QUESTION

A symmetric, abrupt 4H-SiC p-n diode carries a forward bias V = 2 V at T = 400 K. Recombination runs through a midgap centre with equal electron and hole lifetimes τ = 100 ns. Its recombination current density is written

J₀ = π kT n_i exp(qV/2kT) / (2τE₀),

where E₀ is the field strength at the plane where n = p. Find where the derivation assumes a uniform field, derive the first correction when that assumption is dropped, and evaluate it.

Premises and conventions. Boltzmann statistics hold, all dopants are ionised, and the quasi-Fermi levels are flat across the junction and separated by qV. E denotes the magnitude of the field, and J the magnitude of the current density. The potential ψ rises from the p side to the n side and is zero at the plane n = p.

Data. The band gap is E_g = 3.26 eV (compiled value, Deguchi 2016). Its temperature is not stated, and the model takes it as the gap at 400 K. Three further parameters are assumed:
- doping N = 10¹⁷ cm⁻³ on each side
- relative permittivity ε_r = 10, with ε = ε_r ε_0
- geometric mean of the two effective densities of states N_b = 3 × 10¹⁹ cm⁻³

The numerical results are therefore those of this model diode.

SOLUTION

(a) Where the assumption enters [5 marks]

Put u = qψ/kT, v = qV/kT and n₀ = n_i exp(v/2). Then

n = n₀ exp(u),  p = n₀ exp(−u).

For a midgap centre with equal lifetimes, the Shockley–Read–Hall rate is

R = (np − n_i²) / [τ(n + p + 2n_i)]
  = (n_i/τ) sinh(v/2) / [cosh u + exp(−v/2)].

Here exp(−v/2) = 2.5 × 10⁻¹³. Dropping it beside cosh u ≥ 1, and replacing sinh(v/2) by exp(v/2)/2, gives

R = n₀ / (2τ cosh u).

The current density is J = q ∫ R dx. Since dψ/dx = E, the length element is dx = kT du/(qE), so

J = (kT n₀/2τ) ∫ du / [E(u) cosh u].

This is the step at issue. If E(u) = E₀ throughout the recombination zone, the field leaves the integral. The remaining integral of 1/cosh u over all u is π, and J₀ follows.

(b) The field that replaces the constant [5 marks]

By symmetry, the plane n = p coincides with the doping step. On the n side, Poisson's equation reads

dE/dx = −(q/ε)(N + p − n) = −(q/ε)(N − 2n₀ sinh u).

Multiply by E dx = dψ = (kT/q) du and integrate from the plane:

E² = E₀² − (2kT/ε)[Nu − 2n₀(cosh u − 1)].

The p side gives the same expression with |u| in place of u. In the neutral bulk, |u| = u_m, the field vanishes and the charge density is zero. Hence

sinh u_m = N/(2n₀),
E₀² = (2kTN/ε)[u_m − tanh(u_m/2)].

The second line uses (cosh u_m − 1)/sinh u_m = tanh(u_m/2). Define the dimensionless slope

s = 2kTN/(εE₀²) = 1/[u_m − tanh(u_m/2)].

The field is then

E² = E₀² {1 − s[|u| − (cosh u − 1)/sinh u_m]}.

(c) The first correction [5 marks]

The term with sinh u_m is the mobile charge. Leave it out for now; part (d) bounds its effect. To first order in s,

1/E = (1/E₀)(1 + s|u|/2).

The field falls on both sides of the plane, so the linear term has the same sign on both sides and does not cancel. The integral needed follows from the series

1/cosh u = 2[exp(−u) − exp(−3u) + exp(−5u) − …],  u > 0.

Since ∫ u exp(−au) du from 0 to ∞ equals 1/a²,

∫ |u|/cosh u du over all u = 4G,
G = 1/1² − 1/3² + 1/5² − … = 0.9160.

Dividing (s/2)(4G) by π gives the result:

J = J₀(1 + δ),  δ = 2Gs/π.

The comparison is made at the same E₀. The correction is positive because a weaker field stretches the zone in which n and p are comparable.

(d) Size in the model diode [4 marks]

The intermediate values are:

n_i = N_b exp(−E_g/2kT) = 0.0871 cm⁻³
n₀ = 3.46 × 10¹¹ cm⁻³
u_m = 12.6
s = 0.0864
E₀ = 1.20 × 10⁵ V/cm

The uniform-field formula gives J₀ = 2.50 × 10⁻⁷ A/cm². The correction is

δ = 5.04 %,

and the corrected current density is J = 2.63 × 10⁻⁷ A/cm².

Check of the omitted terms. Count as junction recombination the part with |u| ≤ U, where U = u_m − 1; the rest is assigned to the quasi-neutral regions. Two terms were then treated loosely in (c). Relative to J₀, the mobile charge changes the first-order result by at most sU/(π sinh u_m). Extending the integral from U to infinity adds at most (4/π) exp(−U)[1 + s(U + 1)/2], because 1/cosh u < 2 exp(−u). Together these bounds amount to 2.1 × 10⁻⁵, which is less than one thousandth of δ.

Check of the expansion. Numerical integration over |u| ≤ U with the complete E(u) from (b) gives an increase of 5.96 % over J₀. The difference from δ comes from the higher powers of s.

The first-order correction δ is compared in the figure with the numerical integration of the complete E(u) over |u| ≤ U, as the forward bias varies at fixed T = 400 K, N = 10¹⁷ cm⁻³, E_g = 3.26 eV and N_b = 3 × 10¹⁹ cm⁻³. Both increases over J₀ grow with bias, and the first-order result falls further below the numerical one.

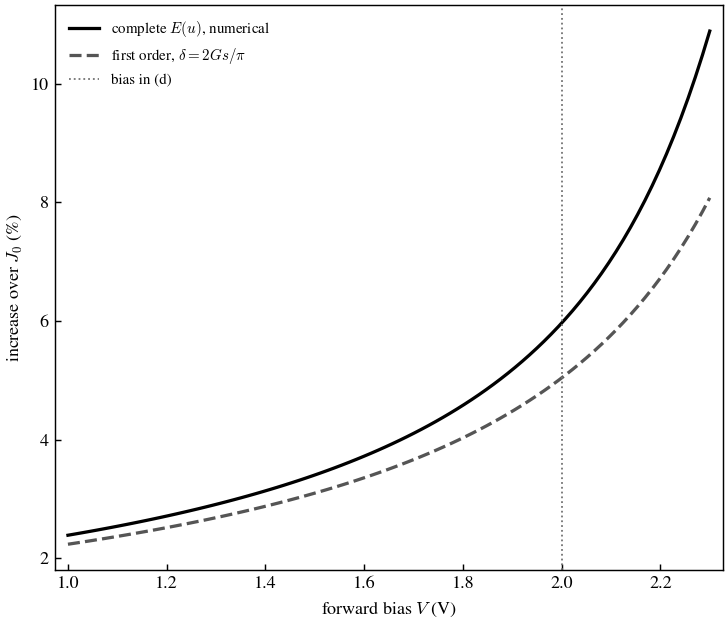

Consequence for the lifetime. Suppose J, E₀ and n_i are known and τ is extracted with the uniform-field formula. The formula returns τ/(1 + δ), which is 95.2 ns instead of 100 ns.

(e) Why the doping step matters [3 marks]

Suppose instead that the plane n = p lies inside uniformly doped n-type material, with the doping step outside the recombination zone and the mobile charge left out. The field then varies smoothly through the plane:

E² = E₀²(1 − su),
1/E = (1/E₀)(1 + su/2 + 3s²u²/8 + …).

The linear term is odd in u and integrates to zero against 1/cosh u. With ∫ u²/cosh u du = π³/4 over all u, the first surviving correction is

δ′ = 3π²s²/32.

For the value of s found in (d), this is 0.691 %. The first-order correction in (c) thus comes from the kink in the field at the doping step.

FINAL ANSWER

The uniform field enters when E is taken out of ∫ du/[E(u) cosh u]. For the symmetric abrupt junction the first correction multiplies J₀ by 1 + 2Gs/π, with s = 2kTN/(εE₀²). In the model diode at 2 V and 400 K it raises the recombination current density by 5.04 %.